# Apparent activation energy and flux order of hydride growth: disilane on Si(100)

Let hydride growth on silicon be limited by two steps in series: a molecule must find hydrogen-free sites, and the hydrogen it leaves must desorb. The apparent activation energy is then a weighted mean of the two step energies, and the weight of the adsorption energy equals the reaction order in flux. One surface dimer suffices to show this in closed form. For disilane with a negative adsorption energy, the same result gives a growth rate that passes through a maximum as temperature rises.

## Model and conventions

The model surface is a Si(100) terrace treated as a fixed array of dimers, with $N$ dimers per area. A dimer is either empty or covered by one pair of hydrogen atoms, and $\theta$ is the covered fraction. The premises are:

- **Adsorption.** Disilane arrives with flux $F$ (molecules per area and time). On a bare surface it reacts with probability $s_0e^{-E_s/k_BT}$. The rate per dimer is
$$k_a=\frac{F s_0}{N}\,e^{-E_s/k_BT}.$$
- **Blocking.** Hydrogen reduces this rate by the factor $(1-\theta)^n$, with $n>0$.
- **Hydrogen loss.** A covered dimer loses its pair as H₂ with the first-order rate $k_d=\nu e^{-E_d/k_BT}$.
- **Stoichiometry.** Each reacted molecule adds two Si atoms and leaves $q$ hydrogen pairs on the surface. Any other hydrogen leaves within the same event. Growth renews the dimers without changing their number.

The quantities $s_0$, $N$, $\nu$, $n$, $q$, $E_s$ and $E_d$ do not depend on temperature, flux or coverage. The growth rate $R$ counts reacted molecules per dimer and time. Since each molecule brings the two atoms of one new dimer, $R$ is also the number of atomic layers grown per time.

The two observables are defined as logarithmic derivatives in the steady state, with $\beta=1/k_BT$:
$$E_{app}=-\left(\frac{\partial\ln R}{\partial\beta}\right)_F,\qquad x=\left(\frac{\partial\ln R}{\partial\ln F}\right)_T .$$

### How $E_s$ becomes negative

Let a fraction $\alpha$ of the arriving molecules be trapped in a weakly bound state, with $\alpha$ independent of temperature. A trapped molecule desorbs with rate $k_m=\nu_m e^{-E_m/k_BT}$ or reacts on the bare surface with rate $k_r=\nu_r e^{-E_r/k_BT}$. The reaction probability is $\alpha k_r/(k_r+k_m)$. For $k_r/k_m\to0$ it approaches
$$\alpha\,\frac{\nu_r}{\nu_m}\,e^{-(E_r-E_m)/k_BT}.$$
Hence $E_s=E_r-E_m$, which is negative when the reaction barrier is lower than the desorption energy of the trapped molecule. Heating then shortens the stay of the molecule by a larger factor than it speeds up the reaction. The model takes this limiting form as its adsorption law.

## The smallest model: one dimer

Take $n=1$ and $q=1$. A molecule needs one empty dimer and leaves one hydrogen pair on it:
$$\mathrm{Si_2H_6}\to 2\,\mathrm{Si}+2\,\mathrm{H_{(surface)}}+2\,\mathrm{H_2}.$$
The dimer has two states. If $P_0$ and $P_1$ are the probabilities that it is empty and covered,
$$\frac{dP_1}{dt}=k_aP_0-k_dP_1,\qquad P_0+P_1=1 .$$
In the steady state
$$\theta=P_1=\frac{k_a}{k_a+k_d},\qquad R=k_aP_0=\frac{k_ak_d}{k_a+k_d}.$$

The reciprocal rate has a direct meaning:
$$\frac1R=\frac1{k_a}+\frac1{k_d}.$$
One growth cycle consists of a mean waiting time $1/k_a$ in the empty state and a mean waiting time $1/k_d$ in the covered state. The covered share of the cycle is $\theta$.

Differentiate with respect to $\beta$. The first waiting time is proportional to $e^{\beta E_s}$ and the second to $e^{\beta E_d}$, so
$$E_{app}=\frac{E_s/k_a+E_d/k_d}{1/k_a+1/k_d}=(1-\theta)E_s+\theta E_d .$$
Flux enters the first waiting time alone, as $1/F$. Therefore
$$x=\frac{1/k_a}{1/k_a+1/k_d}=1-\theta .$$
Each energy is weighted by the share of time that the dimer spends waiting for that step.

## The general statement

For a large terrace and any $n>0$, the hydrogen balance is
$$q\,k_a(1-\theta)^n=k_d\,\theta .$$
Define the dimensionless ratio
$$y=\frac{q k_a}{k_d}=\frac{qFs_0}{N\nu}\,e^{\beta(E_d-E_s)}=\frac{\theta}{(1-\theta)^n}.$$
The right-hand side rises steadily from zero to infinity as $\theta$ goes from 0 to 1, so each $y>0$ has one steady coverage.

**Step 1: response of the coverage.** From $\ln y=\ln\theta-n\ln(1-\theta)$,
$$d\ln y=\left(1+\frac{n\theta}{1-\theta}\right)d\ln\theta=\frac{1+(n-1)\theta}{1-\theta}\,d\ln\theta .$$

**Step 2: order in flux.** The growth rate is $R=k_d\theta/q$. At fixed temperature $k_d$ is constant and $d\ln y=d\ln F$, which gives
$$\boxed{x=\frac{1-\theta}{1+(n-1)\theta}}$$

**Step 3: apparent energy.** At fixed flux $d\ln y/d\beta=E_d-E_s$. With $\ln R=-\beta E_d+\ln\theta+\text{const}$,
$$E_{app}=E_d-x\,(E_d-E_s)=(1-x)E_d+xE_s .$$
Inserting $x$ gives
$$\boxed{E_{app}=\frac{n\theta E_d+(1-\theta)E_s}{1+(n-1)\theta}}$$

The constant $q$ drops out of both derivatives at given coverage. For $n=1$ the boxed formulas reduce to those of the single dimer. For $\theta\to0$ they give $x\to1$ and $E_{app}\to E_s$. For $\theta\to1$ they give $x\to0$ and $E_{app}\to E_d$.

### Two empty dimers required

Let a molecule need two empty dimers and again leave one pair, so $n=2$ and $q=1$. The factor $(1-\theta)^2$ follows if the occupations of the two dimers are statistically independent, which is a premise here. The balance $y(1-\theta)^2=\theta$ is a quadratic equation, and its root between 0 and 1 is
$$\theta=\frac{\sqrt{1+4y}-1}{\sqrt{1+4y}+1}.$$
Substitution into the boxed order gives
$$x=\frac{1-\theta}{1+\theta}=\frac1{\sqrt{1+4y}},\qquad E_{app}=E_d-\frac{E_d-E_s}{\sqrt{1+4y}} .$$
For comparison, the single dimer has $\theta=y/(1+y)$ and $x=1/(1+y)$.

## Numbers

The model parameters are assumed: $E_d$ = 2.5 eV, $\nu$ = 10¹⁵ s⁻¹, $E_s$ = −0.2 eV, $s_0$ = 0.005 and $N$ = 3.4 × 10¹⁴ cm⁻². The given flux is $F$ = 10¹⁵ cm⁻² s⁻¹. All results below belong to this model.

For an ideal gas at rest, $F=p/\sqrt{2\pi mk_BT_g}$, where $p$ is the pressure, $m$ the molecular mass and $T_g$ the gas temperature. With $m$ = 62.2 amu and $T_g$ = 300 K, the flux corresponds to 5.18 × 10⁻⁴ Pa.

The bare-surface reaction probability falls from 0.138 at 700 K to 0.0659 at 900 K.

**One empty dimer required ($n=1$)**

| $T$ (K) | $y$ | $\theta$ | $R$ (layers/s) | $x$ | $E_{app}$ (eV) |
|---|---|---|---|---|---|
| 700 | 404 | 0.998 | 9.99 × 10⁻⁴ | 0.00247 | 2.49 |
| 750 | 20.4 | 0.953 | 0.0151 | 0.0466 | 2.37 |
| 800 | 1.50 | 0.600 | 0.107 | 0.400 | 1.42 |
| 850 | 0.150 | 0.130 | 0.196 | 0.870 | 0.152 |
| 900 | 0.0194 | 0.0190 | 0.190 | 0.981 | −0.149 |

**Two empty dimers required ($n=2$)**

| $T$ (K) | $\theta$ | $R$ (layers/s) | $x$ | $E_{app}$ (eV) |
|---|---|---|---|---|
| 700 | 0.951 | 9.53 × 10⁻⁴ | 0.0249 | 2.43 |
| 750 | 0.802 | 0.0127 | 0.110 | 2.20 |
| 800 | 0.452 | 0.0804 | 0.378 | 1.48 |
| 850 | 0.117 | 0.176 | 0.791 | 0.366 |
| 900 | 0.0186 | 0.187 | 0.963 | −0.101 |

In both tables the apparent energy changes sign between 850 K and 900 K.

### Comparison with direct slopes

The boxed formulas can be compared with slopes taken from the closed-form rates. For the energy, evaluate $R$ at 799 K and 801 K and form
$$E_{slope}=\frac{k_B\ln[R(T_2)/R(T_1)]}{1/T_1-1/T_2}.$$
For the order, hold the temperature at 800 K and multiply the flux once by 1.01 and once by 0.99. The ratio of the change in $\ln R$ to the change in $\ln F$ is the slope.

| Quantity near 800 K | Slope of closed-form rate | Boxed formula |
|---|---|---|
| $E_{app}$, $n=1$ (eV) | 1.42 | 1.42 |
| $E_{app}$, $n=2$ (eV) | 1.48 | 1.48 |
| $x$, $n=1$ | 0.400 | 0.400 |
| $x$, $n=2$ | 0.378 | 0.378 |

## The growth maximum caused by negative $E_s$

With $E_s<0<E_d$, the ratio $y$ falls on heating, and $\theta$ falls with it. The derivative
$$\frac{dx}{d\theta}=-\frac{n}{[1+(n-1)\theta]^2}$$
is negative, so $x$ rises on heating and $E_{app}=E_d-x(E_d-E_s)$ decreases. It can change sign once, from positive to negative. At that point the growth rate at fixed flux has its maximum.

Setting $E_{app}=0$ gives the coverage and order at the maximum:
$$\theta^*=\frac{|E_s|}{nE_d+|E_s|},\qquad x^*=\frac{E_d}{E_d+|E_s|}.$$
The order $x^*$ does not depend on $n$. The balance then fixes the temperature:
$$T^*=\frac{E_d-E_s}{k_B\ln\!\left[\dfrac{N\nu\,\theta^*}{qFs_0(1-\theta^*)^n}\right]} .$$
A maximum at finite positive temperature requires the argument of the logarithm to exceed 1.

For the assumed parameters:

| | $\theta^*$ | $x^*$ | $T^*$ (K) |
|---|---|---|---|
| $n=1$ | 0.0741 | 0.926 | 865 |
| $n=2$ | 0.0385 | 0.926 | 881 |

An apparent energy of zero therefore does not mean that the surface steps have no energies. It means that the positive contribution of hydrogen loss cancels the negative contribution of adsorption.

Temperature $T$ is varied in the plot at the fixed flux $F$ = 10¹⁵ cm⁻² s⁻¹, with $q=1$ and the assumed parameters above. The growth rates for $n=1$ and $n=2$ rise to their maxima at 865 K and 881 K, then approach the falling bare-surface rate $k_a$.

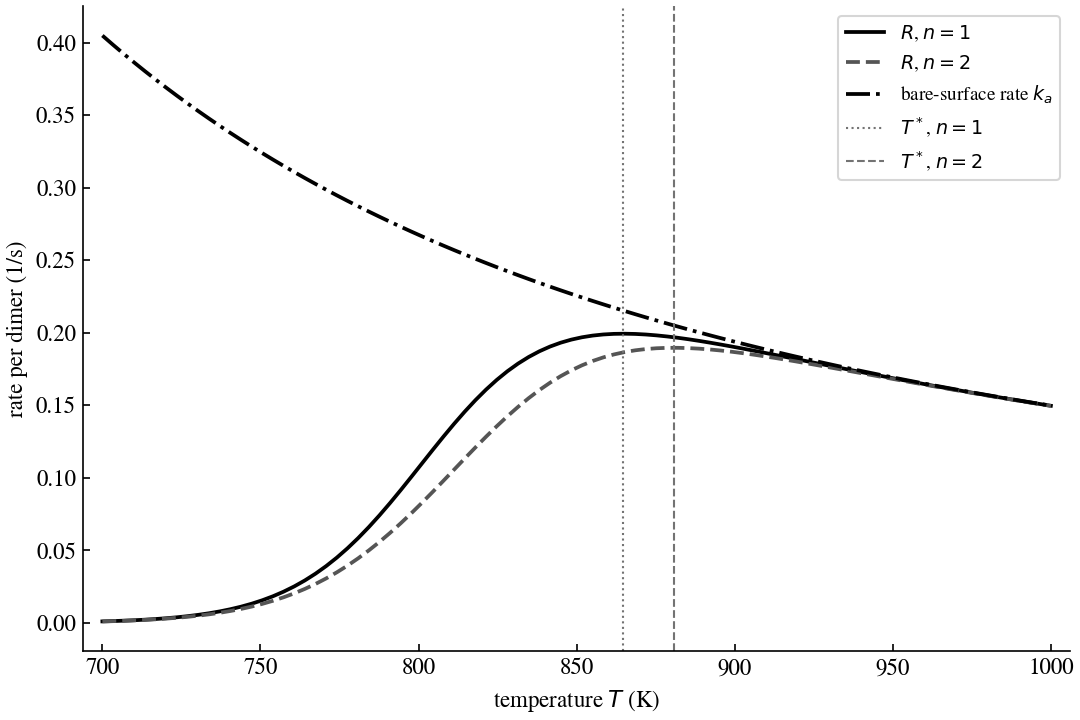

The flux moves the maximum. Since $\theta^*$ is independent of $F$, the formula for $T^*$ gives
$$\frac{1}{k_BT^*}=\text{const}-\frac{\ln F}{E_d-E_s}.$$
The maximum rate is $R^*=\nu\theta^*e^{-E_d/k_BT^*}/q$, and so
$$R^*\propto F^{E_d/(E_d-E_s)}=F^{x^*}.$$
For $n=1$, a tenfold flux moves $T^*$ from 865 K to 923 K and multiplies the maximum rate by 8.43.

## Fixed pressure instead of fixed flux

At fixed gas temperature, $F$ is proportional to $p$. The order in pressure is then $x$, and a change of surface temperature at fixed pressure leaves the flux fixed.

If the gas temperature equals the surface temperature and both are varied together, $F\propto p\,\beta^{1/2}$. At fixed pressure this adds $d\ln F/d\beta=k_BT/2$, and the chain rule gives
$$E_{app}^{(p)}=E_{app}-\frac{x\,k_BT}{2}.$$
For a gas and surface both at 800 K, with the pressure set to give the flux stated above, the subtraction for $n=1$ is 0.0138 eV. The order in pressure at fixed temperature remains $x$.

## Using the result on data

The relation $E_{app}=E_d-x(E_d-E_s)$ contains neither $n$ nor $\theta$. Plotted against $x$, the apparent energy is a straight line that takes the value $E_d$ at $x=0$ and $E_s$ at $x=1$. Two conditions with different orders determine both energies:
$$E_d=\frac{x_2E_1-x_1E_2}{x_2-x_1},\qquad E_s=\frac{(1-x_1)E_2-(1-x_2)E_1}{x_2-x_1}.$$
Here $E_1$ and $E_2$ are the apparent energies at orders $x_1$ and $x_2$. Both must be local slopes at fixed flux.

Coverage follows from solving the boxed order for $\theta$:
$$\theta=\frac{1-x}{1+(n-1)x}.$$
This step does require $n$.

**Exercise.** Made-up growth data give an order of 0.25 with an apparent energy of 1.80 eV, and an order of 0.75 with 0.50 eV. Find $E_d$, $E_s$, the order at the growth maximum, and the coverage at the first condition for $n=1$ and $n=2$.

**Solution.** The line gives $E_d$ = 2.45 eV and $E_s$ = −0.150 eV. The apparent energy vanishes at $x^*=E_d/(E_d-E_s)$ = 0.942. At the first condition the coverage is 0.750 for $n=1$ and 0.600 for $n=2$. The two energies follow without a choice of $n$, whereas the coverage depends on that choice.